Sheath edge over a corrugated wafer: an office-hours derivation

Student: A matrix sheath stands above a wafer whose surface is rippled. How much of the ripple appears in the sheath edge?

Lecturer: For a surface ripple of small amplitude h and wavenumber k under a sheath of mean thickness s, the edge ripple has amplitude

A = h · ks / sinh(ks).

The ratio A/h is the measure of conformality used here: 1 means that the edge copies the surface, and 0 means that the edge is flat. It describes the shape of the edge and makes no statement about the dose on each face of a structure.

Student: Before I accept that, what is being assumed?

Lecturer: Four premises.

(1) The voltage step has expelled all electrons from the sheath, and the ions have not yet moved. The sheath therefore holds singly charged ions of uniform density n.
(2) The surface is a conductor at potential −V, with V > 0.
(3) The plasma beyond the sheath edge is neutral and field-free, at potential 0. The edge is sharp and carries no charge layer.
(4) The surface ripple is small, in a sense that the algebra will fix.

The z axis points from the wafer into the plasma, x runs across the ripple, and nothing depends on y. The surface is z = h cos kx, and the edge is z = s + η(x), with η unknown. I write e for the elementary charge and set a = en/ε₀. Poisson's equation in the sheath is then

∂²φ/∂x² + ∂²φ/∂z² = −a.

Student: You have a second-order equation and a condition on the surface. What do you impose at the edge?

Lecturer: Two conditions: φ = 0 and ∂φ/∂z = 0. The first is continuity of the potential. For the second, Gauss's law without a charge layer makes the normal field continuous, and the field on the plasma side is zero. The tangential field also vanishes, because φ is constant along the edge. Hence the whole gradient vanishes there, including its z component.

Student: Isn't that one condition too many?

Lecturer: It would be if the edge were given. Here the edge is an unknown curve, and the additional condition determines it.

Start with h = 0. The potential depends on z alone, and integrating φ₀″ = −a twice with φ₀(s) = φ₀′(s) = 0 gives

φ₀(z) = −(a/2)(s − z)².

Its derivatives are φ₀′(z) = a(s − z) and φ₀″ = −a. The surface condition φ₀(0) = −V fixes the thickness:

V = as²/2, or s = √(2ε₀V/(en)).

The derivative at the surface is E₀ = φ₀′(0) = as, so V = E₀s/2. The electric field itself is −φ₀′, so it points towards the wafer.

Student: Now put the ripple in.

Lecturer: Write φ = φ₀ + φ₁, where φ₁ and η are of first order in h. The density n and the voltage V stay fixed. Since φ₀ already accounts for the charge, φ₁ obeys Laplace's equation,

∂²φ₁/∂x² + ∂²φ₁/∂z² = 0.

The conditions on the curved boundaries are carried to the flat planes z = 0 and z = s by Taylor expansion.

At the surface, φ(x, h cos kx) = −V. To first order this reads

φ₀(0) + φ₀′(0) h cos kx + φ₁(x, 0) = −V.

The first term cancels −V, so

φ₁(x, 0) = −as h cos kx.

At the edge, φ(x, s + η) = 0 becomes

φ₀(s) + φ₀′(s) η + φ₁(x, s) = 0.

Both φ₀(s) and φ₀′(s) vanish, so

φ₁(x, s) = 0.

The gradient condition becomes

φ₀′(s) + φ₀″(s) η + ∂φ₁/∂z(x, s) = 0,

and with φ₀″ = −a,

η(x) = (1/a) ∂φ₁/∂z(x, s).

Student: So the potential problem closes without knowing η?

Lecturer: At first order, yes. φ₁ is given on both planes, which determines it. If two periodic solutions had the same values there, their difference would be harmonic and zero on both planes, and the maximum principle would make it zero in between.

Try φ₁ = f(z) cos kx. Laplace's equation gives f″ = k²f. The solution that vanishes at z = s is proportional to sinh(k(s − z)), and the surface value fixes the factor:

φ₁(x, z) = −as h cos kx · sinh(k(s − z)) / sinh(ks).

Differentiate with respect to z. The inner derivative is −k, which turns the leading minus sign into a plus:

∂φ₁/∂z = as h k cos kx · cosh(k(s − z)) / sinh(ks).

At z = s the hyperbolic cosine is 1. Division by a gives

η(x) = h · [ks / sinh(ks)] · cos kx.

This is the stated amplitude. Its sign is positive, so the edge rises above the crests. The mean of η is zero, so s remains the mean thickness at this order.

Student: I would have guessed a factor 1/sinh(ks), from the decay of the potential. Where does the additional ks come from?

Lecturer: From the weak field near the edge. Follow the equipotential that lies at height z when the surface is flat. The ripple moves it by ζ, and to first order φ₀′(z) ζ + φ₁(x, z) = 0. Hence

ζ(x, z) = h cos kx · [s/(s − z)] · sinh(k(s − z)) / sinh(ks).

At z = 0 this is h cos kx, the surface itself. As z approaches s, both sinh(k(s − z)) and s − z go to zero, and their ratio tends to k. The displacement tends to h cos kx · ks/sinh(ks), which is η again. The perturbation fades towards the edge, but the field that converts a potential change into a displacement fades as well. Their quotient leaves the factor ks.

Student: Does the formula ever let the edge ripple exceed the surface ripple?

Lecturer: No. With q = ks, the power series gives

sinh(q)/q = 1 + q²/3! + q⁴/5! + …

Every term after the first is positive and grows with q. So q/sinh(q) falls steadily from 1 as q increases from 0. Long ripples, with ks ≪ 1, are copied: A ≈ h(1 − (ks)²/6). For short ripples, write the hyperbolic sine in exponentials:

A/h = ks · 2e^(−ks) / (1 − e^(−2ks)).

For ks ≫ 1 the denominator tends to 1, and A/h becomes proportional to ks e^(−ks). Conformality is then lost exponentially, with a linear prefactor.

Student: You promised to say what "small" means.

Lecturer: Look at the terms dropped at the surface. They are −ah² cos²kx/2, from φ₀, and h cos kx · ∂φ₁/∂z(x, 0), from φ₁. Relative to the retained amplitude ash, their sizes are (h/s)/2 and hk coth(ks). Because tanh q ≤ q, we have k coth(ks) ≥ 1/s, so the single condition

hk coth(ks) ≪ 1

makes both small.

At the edge, inserting the first-order solution leaves φ(x, s + η) = aη²/2 at second order. The correction φ₂ must therefore equal −aη²/2 at z = s. With η = A cos kx this is −(aA²/4)(1 + cos 2kx). For the moment let φ₂ vanish at z = 0, which isolates the error made at the edge:

φ₂ = −(aA²/4)[z/s + cos 2kx · sinh(2kz)/sinh(2ks)].

In the gradient condition at second order, the term η ∂²φ₁/∂z² is zero at z = s, because it equals ηk²φ₁ and φ₁ vanishes there. What remains is η₂ = (1/a) ∂φ₂/∂z at z = s:

η₂ = −(A²/4)[1/s + 2k coth(2ks) cos 2kx].

Relative to A, both parts are small if kA coth(2ks) ≪ 1. Since A ≤ h and coth decreases, the surface condition already ensures this.

Student: Then I object to using it for fins. A fin has steep walls, and its height need not be small compared with the pitch. Your surface expansion breaks premise (4).

Lecturer: Then drop premise (4) and avoid expanding about the fin surface. Place the plane z = 0 so that it touches the fin tops, and measure s from that plane. Everything above it is sheath with uniform ion density. The fins enter through the potential they produce on this plane. For symmetric fins of pitch p, with k = 2π/p and x = 0 above the middle of a fin, that potential has the Fourier series

φ(x, 0) = −V̄ + Σ uₘ cos(mkx), m = 1, 2, 3, …

Here −V̄ is its mean. The flat solution is the earlier one with V̄ in place of V, so V̄ = E₀s/2. Define equivalent amplitudes hₘ = −uₘ/E₀. Each harmonic then obeys the boundary-value problem already solved, with mk in place of k and hₘ in place of h:

η(x) = Σ hₘ · [mks / sinh(mks)] · cos(mkx).

Student: So the height of the fins has disappeared?

Lecturer: It is contained in the hₘ, together with the fin shape and any charge between the fins. The lower boundary is now flat and its potential is taken as given, so no expansion is made there. What must be small is the ripple of the edge: for a single harmonic of edge amplitude A, the condition is kA coth(2ks) ≪ 1. Since q/sinh(q) decreases, the higher harmonics are passed on by smaller factors than the fundamental. I follow the fundamental, m = 1.

Student: Put in silicon fins with a pitch of 50 nm under a sheath of 1 mm.

Lecturer: I treat the silicon as an equipotential conductor, as in premise (2). Two more parameters are needed, and both are assumed: a mean potential drop V̄ = 1000 V between the plasma and the plane of the fin tops, and an equivalent amplitude h₁ = 10 nm. The results below are those of this model.

From V̄ = E₀s/2, the flat sheath has E₀ = 2.00 × 10⁶ V/m, and E₀ = as gives n = ε₀E₀/(es) = 1.11 × 10¹¹ cm⁻³. The assumed h₁ corresponds to a potential ripple E₀h₁ = 0.0200 V on the plane of the fin tops.

Student: At that density, how far apart are the ions?

Lecturer: The length n^(−1/3) is 2.08 µm, which is larger than the pitch. The uniform n of premise (1) is therefore a smoothed density, and η describes the smoothed sheath edge. It does not describe the field of one particular arrangement of ions.

Now the decisive number:

ks = 2πs/p = 1.257 × 10⁵.

The hyperbolic sine of this is best handled through its logarithm. From the exponential form of A/h,

log₁₀(A/h₁) = log₁₀(2ks) − ks log₁₀ e − log₁₀(1 − e^(−2ks)).

Student: May you drop the last term?

Lecturer: Put r = e^(−2ks). The series for −ln(1 − r) is r + r²/2 + r³/3 + …, which is less than r/(1 − r). Multiplication by log₁₀ e turns the natural logarithm into the decimal one. For ks > 1, r is less than e^(−2), so 1 − r exceeds log₁₀ e. The last term, with its sign, is therefore positive and smaller than e^(−2ks). Without it,

log₁₀(A/h₁) = -54569.7.

The smallness condition at the edge is met too, since log₁₀(kA) = -54569.6 and coth(2ks) = 1 + 2/(e^(4ks) − 1) is less than 1 + 1/(2ks).

Student: Could a poor guess for h₁ change the conclusion?

Lecturer: A is proportional to h₁, so a tenfold larger h₁ raises log₁₀ A by 1. The value of log₁₀(A/h₁) does not move, because it depends on s/p alone.

Student: Then where does the ripple disappear, if it is absent at the edge?

Lecturer: Close to the fins. In exponentials, the equipotential displacement contains

sinh(k(s − z)) / sinh(ks) = e^(−kz) · (1 − e^(−2k(s − z))) / (1 − e^(−2ks)).

For 0 < z < s the last fraction is less than 1. The amplitude of the fundamental displacement is therefore below h₁ e^(−kz) s/(s − z). One pitch above the fin tops, at z = p, this bound is 0.0187 nm.

Student: What ripple would this sheath follow?

Lecturer: Ask when a small surface ripple passes half its amplitude to the edge. The equation q/sinh(q) = 1/2 has the root q = 2.18. With s = 1 mm, this corresponds to a wavelength 2πs/q = 2.89 mm. Because q/sinh(q) decreases, longer waves pass more than half and shorter waves pass less. The fin pitch lies on the short side, and in this model the smoothed sheath edge above the fins is flat to within the amplitude A found above.

A/h is plotted against the wavelength 2π/k of a small surface ripple, with the mean sheath thickness held at s = 1 mm. It climbs from nearly 0 for short ripples to nearly 1 for long ones and passes 1/2 at 2.89 mm. The fin pitch lies far beyond the left end of the axis.

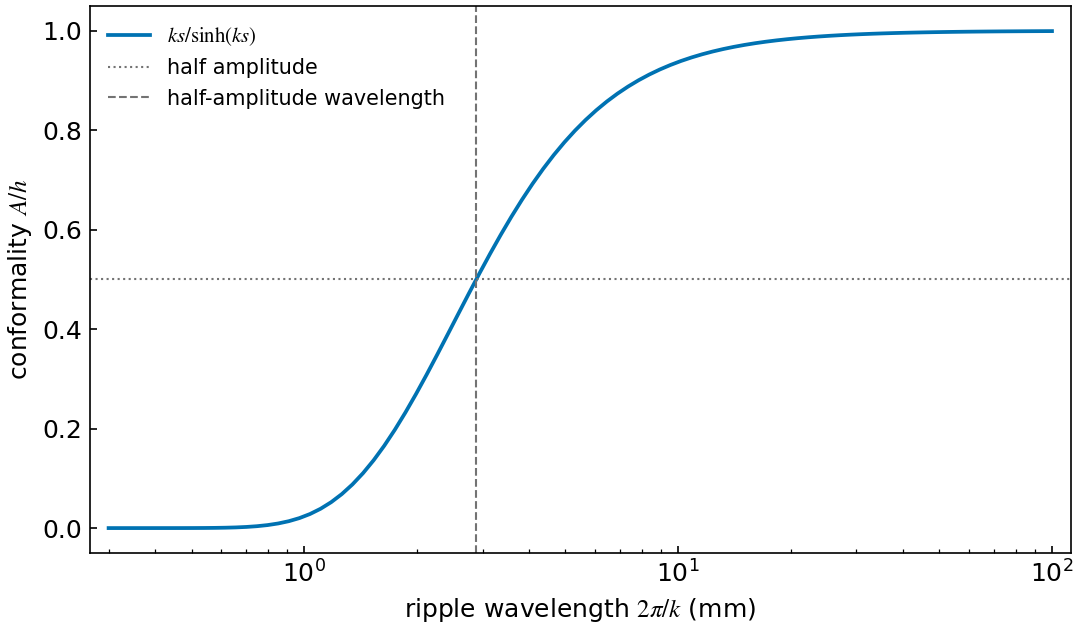

